# Dangling-bond floor after atomic hydrogen cleaning

## Statement

A halogen-terminated semiconductor surface receives a dose $F$ of hydrogen atoms, measured as atoms per unit area. Each surface site carries a halogen atom, carries a hydrogen atom, or is vacant. A vacant site is a dangling bond. The fractions of sites in these states are $x$, $h$ and $v$, with $x+h+v=1$. Their values at $F=0$ are $x_0$, $h_0$ and $v_0$.

Three reactions change the state of a site:

| Reaction | Change of site | Cross-section |
|---|---|---|
| Hydrogen strips the halogen | halogen → vacant | $\sigma_x$ |
| Hydrogen fills a dangling bond | vacant → hydrogen | $\sigma_a$ |
| Hydrogen abstracts bound hydrogen | hydrogen → vacant | $\sigma_b$ |

With $S=\sigma_a+\sigma_b$, the halogen fraction is

$$x(F)=x_0\,e^{-\sigma_xF},$$

and, for $\sigma_x\neq S$, the vacant fraction is

$$v(F)=v_\infty+A\,e^{-\sigma_xF}+(v_0-v_\infty-A)\,e^{-SF},$$

$$v_\infty=\frac{\sigma_b}{\sigma_a+\sigma_b},\qquad A=\frac{(\sigma_x-\sigma_b)\,x_0}{S-\sigma_x}.$$

As the dose grows, the halogen fraction tends to zero and the vacant fraction tends to $v_\infty$. This floor is the same for every initial composition, and it does not contain $\sigma_x$.

For a surface that starts fully halogenated, the vacant fraction rises steadily to the floor if $\sigma_x\le\sigma_b$. If $\sigma_x>\sigma_b$, it passes through one maximum and then falls to the floor.

## Premises and conventions

1. The number of sites per unit area, $n_s$, is fixed. No substrate atom leaves, and no site is created.
2. Sites react independently. The cross-sections do not depend on the states of neighbouring sites, and two adjacent vacant sites count as two dangling bonds.
3. During a small dose $dF$, a site in a given state undergoes its reaction with probability $\sigma\,dF$, where $\sigma$ is the cross-section in the table. The three cross-sections are positive constants.
4. The three listed reactions are the whole kinetics. Stripped halogen leaves as hydrogen halide and does not return. Abstracted hydrogen leaves as H$_2$. Thermal desorption and exchange between sites are excluded.
5. Every site receives the same dose, except where a different local dose is stated.
6. An incident hydrogen atom causes at most one reaction.

The cross-sections are effective ones: they include the probability that an atom arriving near the site reacts. The expected number of reactions per incident atom is

$$p=n_s(\sigma_xx+\sigma_av+\sigma_bh).$$

Premise 6 requires $p\le1$. Since $x$, $v$ and $h$ are non-negative and sum to one, $p$ is a weighted mean of $n_s\sigma_x$, $n_s\sigma_a$ and $n_s\sigma_b$. It is therefore sufficient that none of these three products exceeds one.

## Proof of the dose dependence

### Balance equations

In a dose $dF$, a fraction $\sigma_xx\,dF$ of all sites changes from halogenated to vacant. The fractions that change by filling and by hydrogen abstraction are $\sigma_av\,dF$ and $\sigma_bh\,dF$. Adding gains and subtracting losses gives

$$\frac{dx}{dF}=-\sigma_xx,$$

$$\frac{dv}{dF}=\sigma_xx+\sigma_bh-\sigma_av,$$

$$\frac{dh}{dF}=\sigma_av-\sigma_bh.$$

The right-hand sides add to zero, so $x+h+v$ keeps its initial value of one.

### Halogen

The first equation contains $x$ alone. Multiplication by $e^{\sigma_xF}$ gives

$$\frac{d}{dF}\left(e^{\sigma_xF}x\right)=0.$$

The bracket equals $x_0$ at zero dose, and hence $x=x_0e^{-\sigma_xF}$.

### Dangling bonds

Substitution of $h=1-x-v$ in the second balance equation gives

$$\frac{dv}{dF}=\sigma_b+(\sigma_x-\sigma_b)x-Sv.$$

Insert the solution for $x$, move $Sv$ to the left and multiply by $e^{SF}$:

$$\frac{d}{dF}\left(e^{SF}v\right)=\sigma_be^{SF}+(\sigma_x-\sigma_b)x_0e^{(S-\sigma_x)F}.$$

For $\sigma_x\neq S$, integration from zero to $F$ yields

$$e^{SF}v-v_0=\frac{\sigma_b}{S}\left(e^{SF}-1\right)+\frac{(\sigma_x-\sigma_b)x_0}{S-\sigma_x}\left(e^{(S-\sigma_x)F}-1\right).$$

The two prefactors are $v_\infty$ and $A$. Multiplication by $e^{-SF}$ therefore gives

$$v=v_0e^{-SF}+v_\infty\left(1-e^{-SF}\right)+A\left(e^{-\sigma_xF}-e^{-SF}\right).$$

Collecting the terms in $e^{-SF}$ gives the stated formula.

### Equal decay constants

If $\sigma_x=S$, then $\sigma_x-\sigma_b=\sigma_a$, and the last term before integration is the constant $\sigma_ax_0$. Its integral is $\sigma_ax_0F$. The solution becomes

$$v=v_\infty+(v_0-v_\infty)e^{-SF}+\sigma_ax_0F\,e^{-SF}.$$

### Limit of large dose

Both $\sigma_x$ and $S$ are positive. The terms $e^{-\sigma_xF}$, $e^{-SF}$ and $Fe^{-SF}$ therefore vanish as $F\to\infty$. In both cases,

$$x\to0,\qquad v\to\frac{\sigma_b}{\sigma_a+\sigma_b},\qquad h\to\frac{\sigma_a}{\sigma_a+\sigma_b}.$$

This proves the floor for every initial composition.

## Why the floor is a balance of reactions

At the limiting composition, filling and abstraction occur at equal rates per site and per unit dose:

$$\sigma_av_\infty=\sigma_b(1-v_\infty)=\frac{\sigma_a\sigma_b}{\sigma_a+\sigma_b}.$$

The fractions are stationary while individual sites continue to change state. Each filling consumes one incident hydrogen atom. Each abstraction consumes another and releases one H$_2$ molecule containing the incident atom and the formerly bound atom. The expected number of reactions per incident atom at the floor is the sum of the two equal contributions:

$$p_\infty=\frac{2n_s\sigma_a\sigma_b}{\sigma_a+\sigma_b}.$$

If the third premise is changed to allow $\sigma_b=0$, the same limit gives $v_\infty=0$. Abstraction of bound hydrogen is thus the reaction that keeps the floor above zero in this model.

## Approach to the floor from a fully halogenated surface

Set $x_0=1$ and $v_0=h_0=0$, and define $\kappa=\sigma_x-\sigma_b$. Then $S-\sigma_x=\sigma_a-\kappa$. For $\kappa\neq\sigma_a$, the solution is

$$v=v_\infty\left(1-e^{-SF}\right)+\frac{\kappa}{\sigma_a-\kappa}\left(e^{-\sigma_xF}-e^{-SF}\right).$$

Differentiation, with $v_\infty S=\sigma_b$, gives

$$\frac{dv}{dF}=\frac{\left[\sigma_b(\sigma_a-\kappa)+\kappa S\right]e^{-SF}-\kappa\sigma_xe^{-\sigma_xF}}{\sigma_a-\kappa}.$$

The square bracket simplifies to

$$\sigma_a\sigma_b-\sigma_b\kappa+\kappa\sigma_a+\kappa\sigma_b=\sigma_a(\sigma_b+\kappa)=\sigma_a\sigma_x.$$

Since $S=\sigma_x+\sigma_a-\kappa$, the derivative can be written as

$$\frac{dv}{dF}=\sigma_xe^{-\sigma_xF}g(F),\qquad g(F)=\frac{\sigma_ae^{-(\sigma_a-\kappa)F}-\kappa}{\sigma_a-\kappa}.$$

The prefactor is positive, so $g$ determines whether $v$ rises or falls. It starts at $g(0)=1$, and its derivative is

$$\frac{dg}{dF}=-\sigma_ae^{-(\sigma_a-\kappa)F}<0.$$

Hence $g$ decreases strictly and has at most one zero.

**Steady rise.** If $\kappa\le0$, then $\sigma_a-\kappa>0$. The numerator and denominator of $g$ are both positive at every finite dose. The vacant fraction therefore rises throughout and approaches $v_\infty$ from below.

**Maximum.** If $\kappa>0$, setting $g=0$ gives

$$F_*=\frac{\ln(\sigma_a/\kappa)}{\sigma_a-\kappa}.$$

The logarithm and the denominator have the same sign, so $F_*$ is positive. The vacant fraction rises before $F_*$ and falls after it. Because the later fall ends at $v_\infty$, the maximum lies above the floor. Setting $dv/dF=0$ in the balance equation gives its height:

$$v(F_*)=v_\infty+\frac{\kappa}{S}e^{-\sigma_xF_*}.$$

For $\kappa=\sigma_a$, differentiation of the equal-decay solution gives

$$\frac{dv}{dF}=\sigma_xe^{-SF}(1-\sigma_aF).$$

The maximum is then at $F_*=1/\sigma_a$. Its height follows from the same balance equation. These cases prove the stated criterion.

## Consequences for dose, flux and structure

**Cleaning dose.** Let $\varepsilon$ be a target halogen fraction with $0<\varepsilon<x_0$. Solving $x_0e^{-\sigma_xF}=\varepsilon$ gives

$$F_\varepsilon=\frac{1}{\sigma_x}\ln\frac{x_0}{\varepsilon}.$$

Any positive halogen target is reached at a finite dose. A lower halogen target does not lower the limiting vacant fraction.

**Condition for a lower floor.** For a prescribed limit $f$, with $0<f<1$, the requirement $v_\infty\le f$ means $\sigma_b\le f(\sigma_a+\sigma_b)$. Rearrangement gives

$$\frac{\sigma_b}{\sigma_a}\le\frac{f}{1-f}.$$

The controlling quantity is the ratio of abstraction to filling. Multiplying all three cross-sections by one positive factor changes the dose scale but leaves this ratio and the floor unchanged.

**Varying flux.** If the flux is $\Phi(t)$ and the cross-sections are independent of flux and time, then

$$F(t)=\int_0^t\Phi(t')\,dt'.$$

The composition depends on the accumulated dose, and two flux histories with equal integrals give equal fractions.

**Shaded sites.** Suppose a site in a structure receives the local dose $gF$, where the constant $g$ satisfies $0<g\le1$, while the cross-sections remain unchanged. Its fractions follow from replacing $F$ by $gF$. If fully halogenated open and shaded sites are exposed together until the open sites have halogen fraction $\varepsilon$, the shaded sites have

$$x_g=e^{-g\sigma_xF_\varepsilon}=\varepsilon^g.$$

For $g<1$, this is larger than $\varepsilon$. Further dosing brings both kinds of site to the same dangling-bond floor.

**Number in a small area.** Consider $N$ sites with the same initial state. By independence, each is vacant at dose $F$ with probability $v(F)$. The number $M$ of vacant sites is therefore binomial, with

$$\langle M\rangle=Nv,\qquad \operatorname{Var}(M)=Nv(1-v).$$

The floor fixes the mean number of dangling bonds at large dose, while the number in one area fluctuates about that mean.

## Numerical illustration: chlorinated Si(100)

Consider a model of a chlorinated Si(100) surface that starts with one chlorine atom on every site. The assumed site density is 7 × 10¹⁴ cm$^{-2}$. The assumed cross-sections are:

- chlorine stripping: $\sigma_x=$ 10⁻¹⁶ cm$^2$;
- filling of dangling bonds: $\sigma_a=$ 10⁻¹⁵ cm$^2$;
- abstraction of bound hydrogen: $\sigma_b=$ 2 × 10⁻¹⁶ cm$^2$.

The largest of the products $n_s\sigma$ is 0.700, so these parameters satisfy the bound on reactions per incident atom. The results below belong to this model.

The hydrogen-atom flux is 10¹⁵ cm$^{-2}$ s$^{-1}$, and the target chlorine fraction is 1 %. The required dose is

$F_\varepsilon=\sigma_x^{-1}\ln(1/\varepsilon)=$ 4.61 × 10¹⁶ cm$^{-2}$,

which takes 46.1 s. The limiting vacant fraction is

$v_\infty=\sigma_b/(\sigma_a+\sigma_b)=$ 0.1667.

The full dose formulas give the following compositions:

| Dose | Dose in cm$^{-2}$ | Chlorine $x$ | Hydrogen $h$ | Vacant $v$ |
|---|---:|---:|---:|---:|
| $F_\varepsilon/2$ | 2.30 × 10¹⁶ | 0.100 | 0.7424 | 0.1576 |
| $F_\varepsilon$ | 4.61 × 10¹⁶ | 0.0100 | 0.8242 | 0.1658 |
| $2F_\varepsilon$ | 9.21 × 10¹⁶ | 1.00 × 10⁻⁴ | 0.8332 | 0.1667 |

Here $\sigma_x<\sigma_b$, so the vacant fraction rises towards its floor without a maximum. The first row also describes a shaded site that has received half the dose of an open site at $F_\varepsilon$.

Does faster chlorine stripping change the floor, or only the way the surface reaches it? The plot shows the vacant fraction against dose for four values of $\sigma_x$, starting from a fully chlorinated surface, with $\sigma_a=$ 10⁻¹⁵ cm$^2$ and $\sigma_b=$ 2 × 10⁻¹⁶ cm$^2$ held fixed. The two curves with $\sigma_x>\sigma_b$ overshoot and the other two rise steadily, but all four end at the same $v_\infty$.

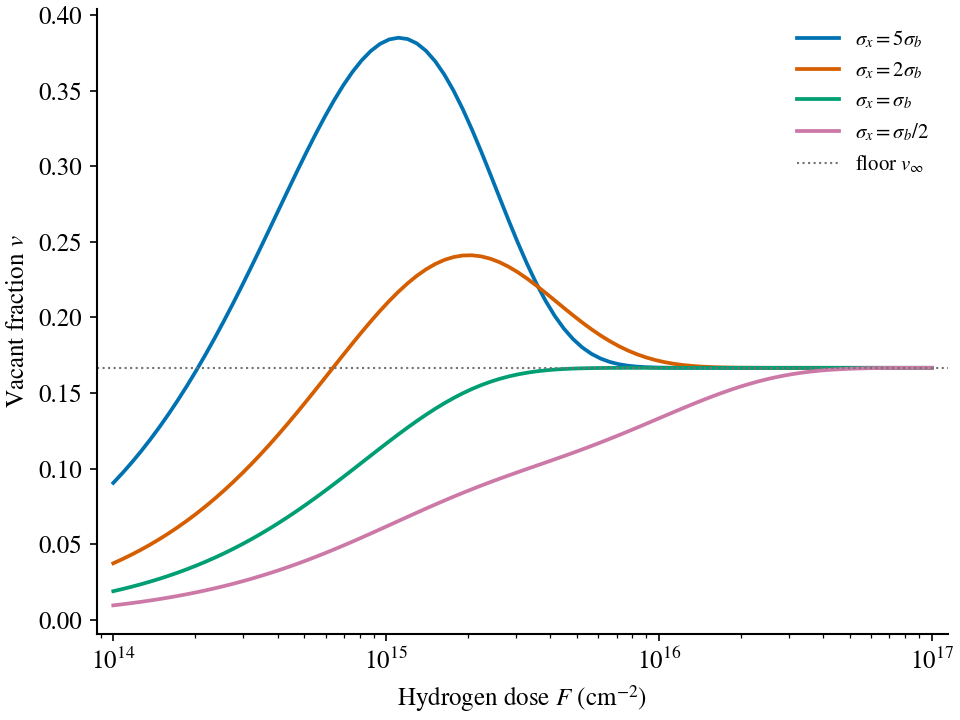

Doubling the dose from $F_\varepsilon$ divides the remaining chlorine fraction by 100. Over the same interval, the vacant fraction changes by less than one percent of its value. The extra dose removes chlorine but does not remove the dangling-bond floor.

The floor corresponds to 1.17 × 10¹⁴ dangling bonds per cm$^2$. A square contact with a side of 10 nm contains 700 sites in this model. At large dose, its mean number of dangling bonds is 117, with a standard deviation of 9.86.